# Margin comments on the drifting solution of the coupled electron–phonon equations

**The claim.** Normal electron–phonon processes leave a joint drift of electrons and phonons undamped (Peierls). In a metal with closed Fermi surface pockets and $n_e\neq n_h$, a constant field then permits no steady state. With $n_e=n_h$ the field does not drive the drift, and the conductivity $\sigma$ is finite.

## Conventions and shared premises

**On "the metal".** The electron charge is $-e$ with $e>0$. The crystal has volume $V$ and cubic symmetry, and field $\mathbf E$ and temperature $T$ are uniform. The Fermi surface consists of closed pockets. Each lies in its own region of $\mathbf k$-space, $\mathbf k$ is measured from the pocket's centre, and energies are even in $\mathbf k$. The occupation is 0 on the border of an electron pocket's region and 1 on the border of a hole pocket's region. The densities of electrons and holes in the pockets are $n_e$ and $n_h$, and $\Delta n=n_e-n_h$.

**On "the deviations".** With equilibrium functions $f^0$ and $n^0$, write
$$f_k=f^0_k+w_k\phi_k,\quad w_k=\frac{f^0_k(1-f^0_k)}{k_BT},\qquad n_q=n^0_q+b_q\psi_q,\quad b_q=\frac{n^0_q(1+n^0_q)}{k_BT}.$$
Thus $\phi$ and $\psi$ are energies, and $w=-\partial f^0/\partial\varepsilon$. The pair is called $\Phi=(\phi,\psi)$.

**On "normal processes".** The processes kept are $k+q\to k'$ inside one pocket with $\mathbf k'=\mathbf k+\mathbf q$, together with their reverses. Umklapp, impurities and boundaries are left out.

**On "the null solutions".** Write $\Delta[\Phi]=\phi_k+\psi_q-\phi_{k'}$. A constant $\phi$ on one pocket with $\psi=0$ gives $\Delta=0$, by conservation of number. The pair $\phi=\varepsilon_k$, $\psi=\hbar\omega_q$ gives $\Delta=0$, by conservation of energy. The drift
$$\Phi_u:\qquad \phi_k=\hbar\mathbf k\cdot\mathbf u,\quad \psi_q=\hbar\mathbf q\cdot\mathbf u$$
gives $\Delta=\hbar\mathbf u\cdot(\mathbf k+\mathbf q-\mathbf k')=0$. It is a premise of both routes that these solutions span all $\Phi$ with $\Delta=0$ in every process.

**On "why not between pockets?"** Let a transition join pockets centred at $\mathbf K_a$ and $\mathbf K_b$, with $\mathbf K_b+\mathbf k'=\mathbf K_a+\mathbf k+\mathbf q+\mathbf G$ and $\mathbf G$ a reciprocal lattice vector. Adding constants $c_a,c_b$ to the drift restores $\Delta=0$ if
$$c_b-c_a=\hbar\mathbf u\cdot(\mathbf K_b-\mathbf K_a-\mathbf G).$$
If two vectors $\mathbf G\neq\mathbf G'$ occur for the same pair of pockets, no constants serve unless $\mathbf u\cdot(\mathbf G-\mathbf G')=0$. Such transitions damp the drift, hence the restriction to one pocket.

**On "compensated".** Let a primitive cell of volume $\Omega$ hold $Z$ electrons, and let each spin-degenerate band have pockets of one type. If $N$ bands are full or full except for hole pockets, then $Z=2N+\Delta n\,\Omega$. Compensation means $Z=2N$, which an odd $Z$ excludes.

## Route A: linear operator and solvability

**A1. On "the collision term depends only on $\phi_k+\psi_q-\phi_{k'}$".** With a transition coefficient $C$, the net rate of one process is
$$R=C\,[f_k(1-f_{k'})n_q-(1-f_k)f_{k'}(1+n_q)].$$
In equilibrium both products give the same rate $P$. To first order the products change relatively by
$$\frac{\delta f_k}{f_k}-\frac{\delta f_{k'}}{1-f_{k'}}+\frac{\delta n_q}{n_q}\quad\text{and}\quad-\frac{\delta f_k}{1-f_k}+\frac{\delta f_{k'}}{f_{k'}}+\frac{\delta n_q}{1+n_q}.$$
Subtraction joins the fractions in pairs:
$$R=P\left[\frac{\delta f_k}{f_k(1-f_k)}-\frac{\delta f_{k'}}{f_{k'}(1-f_{k'})}+\frac{\delta n_q}{n_q(1+n_q)}\right]=\frac{P}{k_BT}\,\Delta[\Phi].$$

**A2. On "the operator is symmetric".** Let $\langle\Phi,\Psi\rangle$ be $1/V$ times the sum of products over electron states, spin included, and phonon modes. Each event removes $k$ and $q$ and adds $k'$. Writing the collision term as $-L\Phi$ therefore gives
$$\langle\Psi,L\Phi\rangle=\frac1V\sum_{\rm processes}\frac{P}{k_BT}\,\Delta[\Psi]\,\Delta[\Phi].$$
This is symmetric and non-negative for $\Psi=\Phi$. Since $\Delta[\Phi_u]=0$, $L\Phi_u=0$.

**A3. On "the field term".** From $\hbar\dot{\mathbf k}=-e\mathbf E$ the linear equations are
$$W\dot\Phi=X-L\Phi,\qquad X=(-e\,w_k\,\mathbf E\cdot\mathbf v_k,\;0),$$
where $W$ multiplies $\phi$ by $w$ and $\psi$ by $b$. The current density is $\mathbf J=-(e/V)\sum w\mathbf v\phi$, so $\mathbf J\cdot\mathbf E=\langle X,\Phi\rangle$.

**A4. On "the overlap is the carrier density".** Slice an electron pocket into surfaces of constant energy. Let $N(\varepsilon)$ be the density of states, spin included, enclosed by one surface. Its outward normal $\hat{\mathbf n}$ is along $\mathbf v$, and Gauss's theorem gives
$$\frac1V\sum_k\hbar k_iv_jw_k=\int d\varepsilon\left(-\frac{\partial f^0}{\partial\varepsilon}\right)\frac{2}{(2\pi)^3}\oint dS\,k_i\hat n_j=\delta_{ij}\int d\varepsilon\left(-\frac{\partial f^0}{\partial\varepsilon}\right)N(\varepsilon)=n_e\,\delta_{ij}.$$
The last step is a partial integration. In a hole pocket the outward normal is opposite to $\mathbf v$, and the enclosed states lie above $\varepsilon$. The same steps give $-n_h\delta_{ij}$. Hence
$$\langle\Phi_u,X\rangle=-e\,\Delta n\,\mathbf u\cdot\mathbf E,\qquad \mathbf J[\Phi_u]=-e\,\Delta n\,\mathbf u.$$
One number fixes both how the field drives the drift and how much current the drift carries.

**A5. On "no steady state".** A steady state needs $L\Phi=X$. Its product with $\Phi_u$ vanishes on the left by symmetry, so $\Delta n\,\mathbf u\cdot\mathbf E=0$ for every $\mathbf u$. For $\mathbf E\neq0$ and $\Delta n\neq0$ this is a contradiction.

**A6. On "infinite conductivity".** Insert $\Phi=\Phi_{u(t)}+\Phi_s$ with constant $\Phi_s$. The product with the drift gives
$$\dot{\mathbf u}=-\frac{e\,\Delta n}{\rho}\mathbf E,\qquad \rho=\frac1V\Big[\sum_k w_k(\hbar k_x)^2+\sum_q b_q(\hbar q_x)^2\Big],\qquad \dot{\mathbf J}=\frac{e^2(\Delta n)^2}{\rho}\mathbf E.$$
The remaining equation is $L\Phi_s=X-W\Phi_{\dot u}$. Its right side is orthogonal to the drift by the choice of $\dot{\mathbf u}$. It is orthogonal to the pocket constants and the energy solution by parity. Under the gap premise of A7, $\Phi_s$ exists. The current then grows linearly in time at fixed field; this is what "infinite conductivity" means here.

**A7. On "$\sigma$ stays finite".** Let $\Delta n=0$. Then $X$ is orthogonal to every null solution. Assume that the nonzero spectrum of $M=W^{-1/2}LW^{-1/2}$ lies above a rate $\gamma>0$. Then $L\Phi=X$ has a solution, unique up to null solutions. These carry no current: the drift because $\Delta n=0$, the others by parity. So $\mathbf J$ is unique, and
$$\sigma E^2=\langle X,\Phi\rangle\le\frac1\gamma\langle X,W^{-1}X\rangle=\frac{e^2}{\gamma V}\sum_kw_k(\mathbf E\cdot\mathbf v_k)^2.$$
For one electron and one hole pocket with $\mathbf v=\pm\hbar\mathbf k/m$, the overlap in A4 turns the sum into densities over masses. With $n=n_e=n_h$,
$$\sigma\le\sigma_{\max}=\frac{e^2n}{\gamma}\left(\frac1{m_e}+\frac1{m_h}\right),$$
where $m_e$ and $m_h$ are the positive pocket masses.

## Route B: detailed balance, momentum and least dissipation

**B1. On "drifting equilibrium".** Take, without linearising,
$$\frac{f_k}{1-f_k}=e^{-(\varepsilon_k-\mu-\phi_k)/k_BT},\qquad\frac{n_q}{1+n_q}=e^{-(\hbar\omega_q-\psi_q)/k_BT}.$$
Energy conservation makes the ratio of forward to backward rate equal to $e^{\Delta[\Phi]/k_BT}$. For the drift this ratio is 1, so every process balances its own reverse. The phonon occupation is positive if $\hbar\omega_q>\hbar\mathbf q\cdot\mathbf u$ for every mode.

**B2. On "the field changes the total momentum".** For arbitrary occupations define $\mathbf p=(1/V)[\sum\hbar\mathbf k f_k+\sum\hbar\mathbf q\,n_q]$. A normal process changes it by $\hbar(\mathbf k'-\mathbf k-\mathbf q)=0$. The field contributes $\partial_tf=(e/\hbar)\mathbf E\cdot\nabla_kf$. In an electron pocket, partial integration without a border term gives
$$\frac{2}{(2\pi)^3}\int d^3k\,\hbar k_i\,\frac e\hbar E_j\frac{\partial f}{\partial k_j}=-e\,n_eE_i.$$
In a hole pocket, set $f=1-h$, where $h$ vanishes on the border. The result is $+e\,n_hE_i$. In total,
$$\dot{\mathbf p}=-e\,\Delta n\,\mathbf E.$$
A steady state has $\dot{\mathbf p}=0$. It is therefore impossible for $\Delta n\neq0$ and $\mathbf E\neq0$, whatever the shape of $f$ and $n$ inside these borders.

**B3. On "current costs heat".** For small deviations B1 gives $R=P(e^{\Delta/k_BT}-1)\to P\Delta/k_BT$. The dissipated power per volume is
$$Q[\Phi]=\frac1V\sum R\,\Delta=\frac1V\sum_{\rm processes}\frac{P}{k_BT}\,\Delta[\Phi]^2\ge0.$$
Multiplying the steady linear equations by $\Phi$ and summing gives $\mathbf J\cdot\mathbf E=Q$.

**B4. On "resistivity as a minimum".** Choose $\Phi$ from the combinations of a finite set of functions that contains the null solutions and $\phi=v_\parallel$, the velocity along the field. Let $j[\Phi]=-(e/V)\sum wv_\parallel\phi$, and minimise $Q$ at fixed $j=J\neq0$. With a multiplier $2\lambda$, every variation obeys
$$\frac1V\sum\frac{P}{k_BT}\,\Delta[\delta\Phi]\,\Delta[\Phi]=\lambda\,j[\delta\Phi].$$
This is the steady kinetic equation projected on the set, with field $E=\lambda$. Setting $\delta\Phi=\Phi$ gives $Q_{\min}=EJ$, so the resistivity is $Q_{\min}/J^2$.

**B5. On the two cases.** If $\Delta n\neq0$, the drift with $u=-J/(e\Delta n)$ carries the current $J$ at $Q=0$. The resistivity is zero, and the current needs no field. If $\Delta n=0$, then $Q=0$ would require $\Delta=0$ in every process and hence a null solution. Each null solution has $j=0$, contrary to $J\neq0$. A non-negative quadratic form on a finite set attains its minimum at fixed $J$, so $Q_{\min}>0$ and $\sigma$ is finite.

## A solvable miniature

**On "where does the momentum go?"** Take an electron pocket and a hole pocket, each with states $k=\pm1$, and phonons $q=\pm2$. This miniature keeps momentum and pocket numbers but has no energy label. Let $\phi=\pm x$ on the electron pocket, $\phi=\pm y$ on the hole pocket and $\psi=\pm z$, with process strengths $p_e$ and $p_h$. Add a loss of strength $r$ for phonon momentum, so that
$$Q=2p_e(2x-z)^2+2p_h(2y-z)^2+2rz^2.$$
A force $F$ with couplings $g_e,g_h$, which stand for the two densities, supplies the power $F(2g_ex-2g_hy)$. The steady equations are
$$2x-z=\frac{Fg_e}{2p_e},\qquad z-2y=\frac{Fg_h}{2p_h},\qquad z=\frac{F(g_e-g_h)}{2r}.$$
The current $J=2g_ex-2g_hy$ follows:
$$\frac JF=\frac{(g_e-g_h)^2}{2r}+\frac{g_e^2}{2p_e}+\frac{g_h^2}{2p_h}.$$
For $g_e\neq g_h$ this diverges as $r\to0$. For $g_e=g_h$ it does not contain $r$: phonons take momentum from one pocket and return it to the other.

As the loss $r$ weakens, $J/F$ rises as $1/r$ for unequal couplings but stays level for equal ones. The curves show this response for three values of $g_e$, with $g_h=1$ and $p_e=p_h=1$ held fixed.

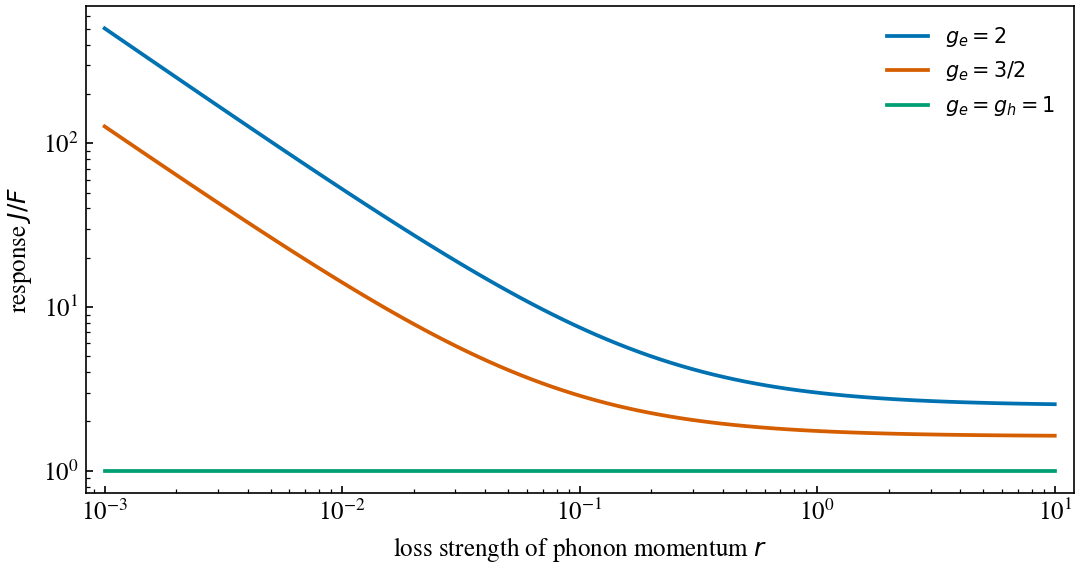

**On the growth at $r=0$.** Let the states have weights $w_e,w_h,b$. The drift $x=y=u$, $z=2u$ then obeys
$$\dot u=\frac{F(g_e-g_h)}{w_e+w_h+4b}.$$
The term $4b$ is the phonons' share of the inertia.

## Numbers for a model wiring metal

**On "how heavy is the drift?"** For parabolic pockets, A4 gives the electronic part $\rho_{el}=n_em_e+n_hm_h$. For phonons take a Debye model: three branches $\omega=cq$ up to $q_D=(6\pi^2n_a)^{1/3}$, with atom density $n_a$ and $k_B\theta=\hbar cq_D$. Replacing $q_x^2$ by $q^2/3$ and setting $x=\hbar\omega/k_BT$ yields
$$\rho_{ph}=\frac{3n_a\hbar^2q_D^2}{k_B\theta}\left(\frac T\theta\right)^4\int_0^{\theta/T}\frac{x^4\,dx}{4\sinh^2(x/2)}.$$
The Debye temperature is that of bcc tungsten, $\theta=$ 400 K (compiled value listed by Wikipedia, temperature not stated). The other material parameters are assumed: $n_a=$ 6 × 10²² cm$^{-3}$, $n_h=$ 10²² cm$^{-3}$, and masses of 0.8 and 1.2 free-electron masses for the electron and hole pocket. Also assumed is an excess $\Delta n$ of 1 percent of $n_h$, balanced by a smeared background charge that does not scatter.

At 20 K the model gives:

| Quantity | Value |
|---|---|
| $\rho_{el}$ | 0.0183 kg/m³ |
| $\rho_{ph}$ | 0.0137 kg/m³ |
| Phonon share of $\rho$ | 42.8 percent |

**On "how fast does the current run away?"** Compare with the compensated model, $n_e=n_h$, in the same field. With an assumed lowest relaxation rate $\gamma=$ 10¹² s$^{-1}$, its conductivity is at most $\sigma_{\max}=$ 5.87 × 10⁸ S/m. In the linearly growing solution of the uncompensated model, the current rises by $\sigma_{\max}E$ in the time
$$t_*=\frac{\rho\,\sigma_{\max}}{e^2(\Delta n)^2}.$$
This is 73.2 ns. The field cancels from this time.

## What each route assumes

**Both routes** use closed pockets with the stated borders, normal processes within pockets, uniform $\mathbf E$ and $T$, and the stated list of null solutions.

**Route A** assumes small deviations throughout. The absence of a steady state follows from the symmetry of $L$. The growing solution and the finite $\sigma$ also use the gap $\gamma$, and the bound $\sigma_{\max}$ uses parabolic pockets.

**Route B** needs no small deviations for the drifting equilibrium or for the absence of a steady state. Its proof of finite $\sigma$ uses small deviations and a finite set of functions in place of the gap. It establishes a finite value for each such set, without a bound common to all sets.